# Refraction-corrected Kiessig fringes: thickness and critical angle of a barrier film

A film of thickness $d$ on a thick substrate reflects X-rays from its top and bottom faces. The two contributions interfere, and the reflectivity $R(\theta)$ oscillates with the glancing angle $\theta$. Well above the critical angles of both film and substrate, the maxima of the weighted reflectivity $\theta^4R$ obey

$$
\theta_m^2=\theta_c^2+(m+s)^2\,\frac{\lambda^2}{4d^2},
$$

where $\theta_c$ is the critical angle of the film, $s=1/2$ for a film denser than its substrate, and $s=0$ for a less dense one. A plot of $\theta_m^2$ against $(m+s)^2$ then gives $d$ from the slope and $\theta_c$ from the intercept. The maxima of the unweighted $R$ give a line of the same slope with a lower intercept. Both statements are derived below.

## 1. Premises and conventions

- Angles are in radians. The glancing angle $\theta$ is measured from the surface, not from its normal.
- The vacuum wavelength is $\lambda$, and $k=2\pi/\lambda$. Fields vary in time as $e^{-i\omega t}$. The $z$ axis points into the sample, with the film between $z=0$ and $z=d$.
- Indices 0, 1 and 2 denote vacuum, film and substrate. The refractive indices are $n_0=1$, $n_1=1-\delta_f$ and $n_2=1-\delta_s$, with real decrements $0<\delta_f,\delta_s\ll1$ and $\delta_f\ne\delta_s$. Absorption is neglected.
- "Denser" means having the larger decrement $\delta$.
- Film and substrate are homogeneous, their interfaces are flat, parallel and sharp, and the substrate is semi-infinite.
- The incident wave is plane and monochromatic, with its electric field parallel to the surface.
- The angle satisfies $\theta\ll1$ and lies above the critical angles of both film and substrate.

## 2. Refraction sets the wavenumber inside the film

The wavevector component along the surface, $k\cos\theta$, is the same in all three media, because the boundary conditions hold at every point of each interface. The total wavenumber in medium $j$ is $n_jk$. The component normal to the surface is therefore

$$
k_j=k\sqrt{n_j^2-\cos^2\theta}=k\sqrt{\sin^2\theta-(1-n_j^2)} .
$$

The critical angle of a medium is the angle at which $k_j=0$. For the film this means

$$
\sin^2\theta_c=1-n_1^2=2\delta_f-\delta_f^2 .
$$

For small angles and decrements, $\sin^2\theta$ is replaced by $\theta^2$ and $\delta^2$ is dropped beside $\delta$. With

$$
\theta_c^2=2\delta_f,\qquad \theta_s^2=2\delta_s,
$$

the three normal wavenumbers become

$$
k_0=k\theta,\qquad k_1=k\sqrt{\theta^2-\theta_c^2},\qquad k_2=k\sqrt{\theta^2-\theta_s^2}. \tag{1}
$$

Since $k_1<k_0$, the phase grows more slowly with depth in the film than it would in vacuum. This is the refraction correction.

## 3. Reflection amplitude of the film

Leave out the common factor that describes propagation along the surface. The electric field is then

$$
E(z)=\begin{cases}
e^{ik_0z}+r\,e^{-ik_0z}, & z<0\\
A\,e^{ik_1z}+B\,e^{-ik_1z}, & 0<z<d\\
t\,e^{ik_2(z-d)}, & z>d .
\end{cases}
$$

For this polarization and nonmagnetic media, $E$ and $dE/dz$ are continuous at both interfaces.

**Bottom interface.** At $z=d$ the two conditions read

$$
Ae^{ik_1d}+Be^{-ik_1d}=t,\qquad k_1\left(Ae^{ik_1d}-Be^{-ik_1d}\right)=k_2t .
$$

Eliminating $t$ gives

$$
(k_1-k_2)\,Ae^{ik_1d}=(k_1+k_2)\,Be^{-ik_1d},
$$

and hence

$$
\frac BA=r_{12}e^{i\varphi},\qquad r_{12}=\frac{k_1-k_2}{k_1+k_2},\qquad \varphi=2k_1d .
$$

The phase $\varphi$ belongs to one round trip through the film.

**Top interface.** At $z=0$ the conditions read

$$
1+r=A+B,\qquad k_0(1-r)=k_1(A-B).
$$

Write $\beta=B/A$. Dividing the second condition by the first gives

$$
\frac{1-r}{1+r}=\frac{k_1}{k_0}\,\frac{1-\beta}{1+\beta}.
$$

Solving for $r$ yields

$$
r=\frac{(k_0-k_1)+\beta(k_0+k_1)}{(k_0+k_1)+\beta(k_0-k_1)} .
$$

Divide numerator and denominator by $k_0+k_1$ and insert $\beta$:

$$
r=\frac{r_{01}+r_{12}e^{i\varphi}}{1+r_{01}r_{12}e^{i\varphi}},\qquad r_{01}=\frac{k_0-k_1}{k_0+k_1}. \tag{2}
$$

This amplitude contains all multiple reflections in the film, because the boundary conditions were solved without approximation.

## 4. Where the reflectivity touches its upper envelope

Above both critical angles, $k_0$, $k_1$ and $k_2$ are real and positive. Thus $r_{01}$ and $r_{12}$ are real and smaller than 1 in magnitude. The squared modulus of (2) is

$$
R=\frac{r_{01}^2+r_{12}^2+2r_{01}r_{12}\cos\varphi}{1+r_{01}^2r_{12}^2+2r_{01}r_{12}\cos\varphi}. \tag{3}
$$

Subtracting from 1 leaves the phase in one place:

$$
1-R=\frac{(1-r_{01}^2)(1-r_{12}^2)}{1+r_{01}^2r_{12}^2+2r_{01}r_{12}\cos\varphi}. \tag{4}
$$

The numerator is positive and does not contain $\varphi$. For given amplitudes, $R$ therefore rises with $r_{01}r_{12}\cos\varphi$. Its largest value is reached when this product equals $|r_{01}r_{12}|$, and it is

$$
R_+=\left(\frac{|r_{01}|+|r_{12}|}{1+|r_{01}r_{12}|}\right)^2 .
$$

As $\theta$ varies, $R_+(\theta)$ is a smooth upper envelope, and the oscillating curve $R(\theta)$ touches it wherever $r_{01}r_{12}\cos\varphi=|r_{01}r_{12}|$.

The sign of the product decides which phases these are. Multiply numerator and denominator of each coefficient by the sum of its wavenumbers and use (1):

$$
r_{01}=\frac{k^2\theta_c^2}{(k_0+k_1)^2}>0,\qquad
r_{12}=\frac{k^2(\theta_s^2-\theta_c^2)}{(k_1+k_2)^2}. \tag{5}
$$

- **Film denser than substrate:** $\theta_c>\theta_s$, so $r_{12}<0$. Contact requires $\cos\varphi=-1$, or $\varphi=2\pi(m+\tfrac12)$ with $m=0,1,2,\dots$
- **Film less dense than substrate:** $\theta_c<\theta_s$, so $r_{12}>0$. Contact requires $\cos\varphi=+1$, or $\varphi=2\pi m$ with $m=1,2,\dots$

In the second case $m=0$ is excluded, because it would mean $\theta=\theta_c$, below the critical angle of the substrate. In both cases, orders whose angle falls below either critical angle are outside the premises.

Both cases read $\varphi=2\pi M$ with $M=m+s$. Inserting $k_1$ from (1) gives

$$
\frac{4\pi d}{\lambda}\sqrt{\theta^2-\theta_c^2}=2\pi M .
$$

Dividing by $4\pi d/\lambda$ and squaring gives

$$
\theta^2=\theta_c^2+M^2b,\qquad b=\frac{\lambda^2}{4d^2}. \tag{6}
$$

This is the fringe law for the contacts with the envelope. A contact is not yet a local maximum, because the envelope itself has a slope there. The next step determines how far the two are apart.

## 5. From envelope contacts to measured maxima

Use the scaled variable

$$
\mu=\frac{\varphi}{2\pi}=\frac{2d}{\lambda}\sqrt{\theta^2-\theta_c^2},\qquad\text{so that}\qquad \theta^2=\theta_c^2+b\mu^2 .
$$

The contacts lie at $\mu=M$. With $c=\cos2\pi(\mu-s)$, the interference term in (3) is $2|r_{01}r_{12}|\,c$. The reflectivity is thus a function $F(\mu,c)$, where the first argument stands for the slow variation of the amplitudes. The chain rule gives

$$
\frac{dR}{d\mu}=\frac{\partial F}{\partial\mu}-2\pi\sin\!\big(2\pi(\mu-s)\big)\frac{\partial F}{\partial c}.
$$

At $\mu=M$ the sine vanishes and $c=1$. There the slope of $R$ equals the slope of $R_+$. The same holds for $R$ multiplied by any smooth weight, with the envelope weighted alike.

**Form of the signal well above the critical angles.** For $\theta^2\gg\theta_c^2,\theta_s^2$ the three wavenumbers approach each other, and (5) becomes

$$
r_{01}\simeq\frac{\theta_c^2}{4b\mu^2},\qquad |r_{12}|\simeq\rho\,\frac{\theta_c^2}{4b\mu^2},\qquad
\rho=\frac{|\theta_c^2-\theta_s^2|}{\theta_c^2}=\frac{|\delta_f-\delta_s|}{\delta_f},
$$

with relative corrections of order $\mu^{-2}$. The denominator of (3) tends to 1, so that

$$
R\simeq\frac{K}{\mu^4}\left(1+\rho^2+2\rho c\right),\qquad K=\frac{\theta_c^4}{16b^2}. \tag{7}
$$

**Displacement of a maximum.** Let $W(\mu)$ be the signal whose maximum is sought, and let that maximum lie at $\mu=M+\nu$. Expanding $W'(M+\nu)=0$ to first order in $\nu$ gives

$$
\nu\simeq-\frac{W'(M)}{W''(M)} .
$$

**Weighted signal, $W=\theta^4R$.** Since $\theta^4=b^2\mu^4$ up to relative corrections of order $\mu^{-2}$, the weight cancels the decay in (7):

$$
\theta^4R=\frac{\theta_c^4}{16}\left(1+\rho^2+2\rho c\right)+O(\mu^{-2}).
$$

The weighted envelope is a constant plus a term of order $\mu^{-2}$, so its slope $W'(M)$ is of order $M^{-3}$. The curvature $W''(M)$ tends to the nonzero value $-8\pi^2\rho\,\theta_c^4/16$. Hence $\nu$ is of order $M^{-3}$, and $\mu^2$ differs from $M^2$ by $2M\nu$, which is of order $M^{-2}$. The maxima of $\theta^4R$ therefore obey

$$
\boxed{\;\theta_m^2=\theta_c^2+(m+s)^2\frac{\lambda^2}{4d^2}\;} \tag{8}
$$

up to a term that vanishes as $M^{-2}$ with rising order.

**Unweighted signal, $W=R$.** From (7), the envelope is $K(1+\rho)^2/\mu^4$. To leading order,

$$
W'(M)=-\frac{4K(1+\rho)^2}{M^5},\qquad W''(M)=-\frac{8\pi^2\rho K}{M^4}.
$$

The displacement is

$$
\nu=-\frac{(1+\rho)^2}{2\pi^2\rho M},
$$

with relative corrections of order $M^{-2}$. The falling envelope moves each maximum to a smaller angle. In $\mu^2=M^2+2M\nu+\nu^2$ the term $2M\nu$ does not depend on the order, and $\nu^2$ is of order $M^{-2}$. The maxima of $R$ thus obey

$$
\theta^2=\theta_c^2+\left(M^2-\kappa\right)b,\qquad \kappa=\frac{(1+\rho)^2}{\pi^2\rho}, \tag{9}
$$

again up to a term that vanishes as $M^{-2}$. The slope against $M^2$ is the same as in (8), so the thickness follows from either set of maxima. The intercept is lower by $\kappa b$. Because $(1+\rho)^2=4\rho+(1-\rho)^2$, the offset satisfies $\kappa\ge4/\pi^2$ and cannot vanish for any pair of materials within the premises.

## 6. Evaluating a measured curve

**Straight line.** Multiply the measured reflectivity by $\theta^4$, read off the maxima, and set $x_m=(m+s)^2$ and $y_m=\theta_m^2$. With mean values $\bar x$ and $\bar y$, the least-squares line $y=a+bx$ has

$$
b=\frac{\sum_m(x_m-\bar x)\,y_m}{\sum_m(x_m-\bar x)^2},\qquad a=\bar y-b\bar x,
$$

and comparison with (8) gives

$$
d=\frac{\lambda}{2\sqrt b},\qquad \theta_c=\sqrt a. \tag{10}
$$

**Order numbers.** The line needs the true orders, not a count that starts at the first visible fringe. Three consecutive maxima supply them. Let $y_-$, $y_0$ and $y_+$ be the squared angles for $M-1$, $M$ and $M+1$. From (8),

$$
y_+-2y_0+y_-=2b,\qquad y_+-y_-=4Mb ,
$$

and therefore

$$
M=\frac{y_+-y_-}{2\,(y_+-2y_0+y_-)}. \tag{11}
$$

A half-integer result identifies a film denser than its substrate, and an integer result a less dense one.

**Effect of omitting refraction.** Without refraction, adjacent maxima would be separated by $\lambda/(2d)=\sqrt b$, and one would assign the thickness $d_{\rm app}=\lambda/(2\Delta\theta)$ to a measured separation $\Delta\theta$. From (8), the separation between orders $M$ and $M+1$ is

$$
\Delta\theta=\frac{(2M+1)\,b}{\theta_{M+1}+\theta_M}.
$$

Each angle exceeds its value without refraction, so $\theta_{M+1}+\theta_M>(2M+1)\sqrt b$. It follows that $\Delta\theta<\sqrt b$ and $d_{\rm app}>d$. Omitting refraction overestimates the thickness.

## 7. Numerical illustration: a barrier film on silicon

Take a model of a tantalum nitride barrier on silicon with $d$ = 30 nm, measured at $\lambda$ = 0.154 nm. The decrements are assumed parameters of the model: $\delta_f$ = 3.5 × 10⁻⁵ for the film and $\delta_s$ = 7.5 × 10⁻⁶ for the substrate. The results below belong to this model.

The film is the denser medium, so $s=1/2$. The constants of the fringe law are

- critical angle $\theta_c=\sqrt{2\delta_f}$ = 8.37 mrad,
- slope $b=\lambda^2/(4d^2)$ = 6.59 × 10⁻⁶ rad²,
- amplitude ratio $\rho$ = 0.786 and offset $\kappa$ = 0.411.

To test the evaluation, the reflectivity is computed from (3) with the wavenumbers (1), and its maxima are located numerically. The table compares them with the law (8). All angles are in mrad.

| $m$ | $M$ | law (8) | maximum of $\theta^4R$ | maximum of $R$ |
|---|---|---|---|---|
| 5 | 11/2 | 16.410 | 16.399 | 16.337 |
| 6 | 13/2 | 18.664 | 18.656 | 18.598 |
| 7 | 15/2 | 20.990 | 20.984 | 20.930 |
| 8 | 17/2 | 23.366 | 23.362 | 23.311 |
| 9 | 19/2 | 25.779 | 25.776 | 25.729 |

**Orders.** Applied to the last three maxima of $\theta^4R$, equation (11) gives $M$ = 8.51 for the middle one. The nearest multiple of one half is 17/2, which confirms both the order $m=8$ and the choice $s=1/2$.

**Weighted maxima.** The least-squares line through the five maxima of $\theta^4R$ gives, by (10), a thickness of 29.99 nm and a critical angle of 8.342 mrad. The inputs were 30 nm and 8.367 mrad.

**Unweighted maxima.** The line through the maxima of $R$ gives a thickness of 30.01 nm and, if its intercept is taken as $\theta_c^2$, a critical angle of 8.228 mrad, which is too low. Adding $\kappa b$ to the intercept, as (9) requires, changes the critical angle to 8.391 mrad, closer to the input.

**Refraction omitted.** The separation of the first two angles in the column for law (8) would give an apparent thickness of 34.2 nm. The straight line in $\theta_m^2$ removes this error and returns the thickness of the barrier.

The straight-line evaluation (10) is plotted for the five maxima of $\theta^4R$ in the table, with $d$ = 30 nm, $\lambda$ = 0.154 nm, $\delta_f$ = 3.5 × 10⁻⁵ and $\delta_s$ = 7.5 × 10⁻⁶, together with the line $\theta^2=(m+s)^2b$ that would hold without refraction. The maxima lie on a line that, extended to $(m+s)^2=0$, meets the vertical axis at 69.6 mrad², the fitted value of $\theta_c^2$. The line without refraction has nearly the same slope but passes through the origin, so refraction shows up in the intercept and the thickness in the slope.

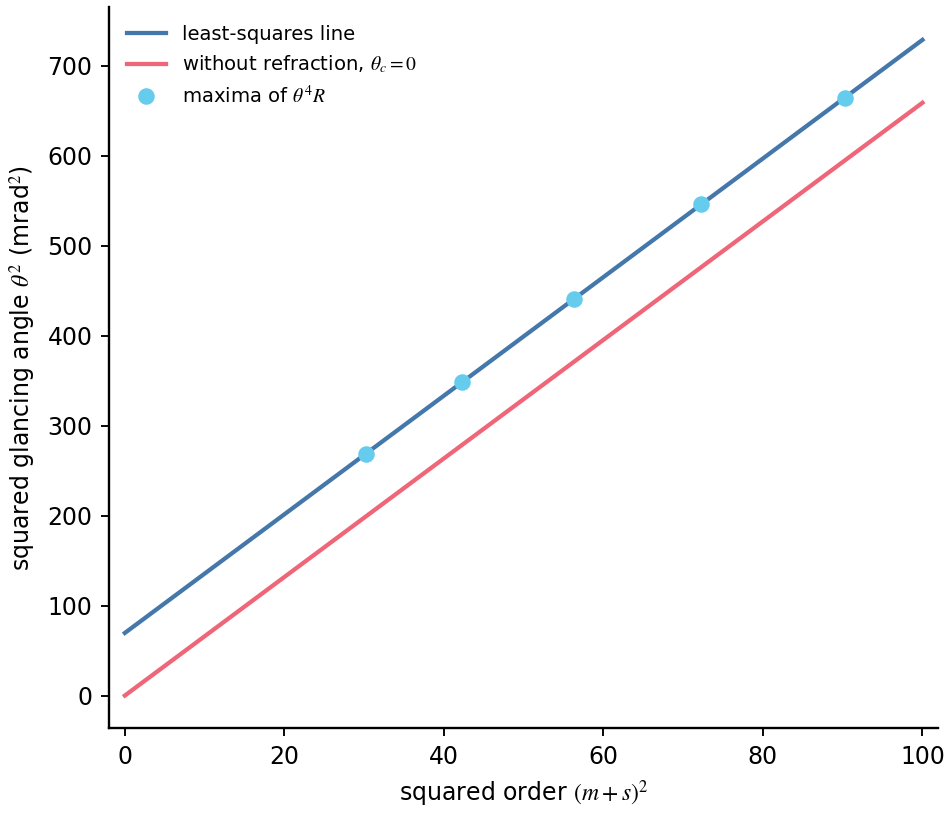

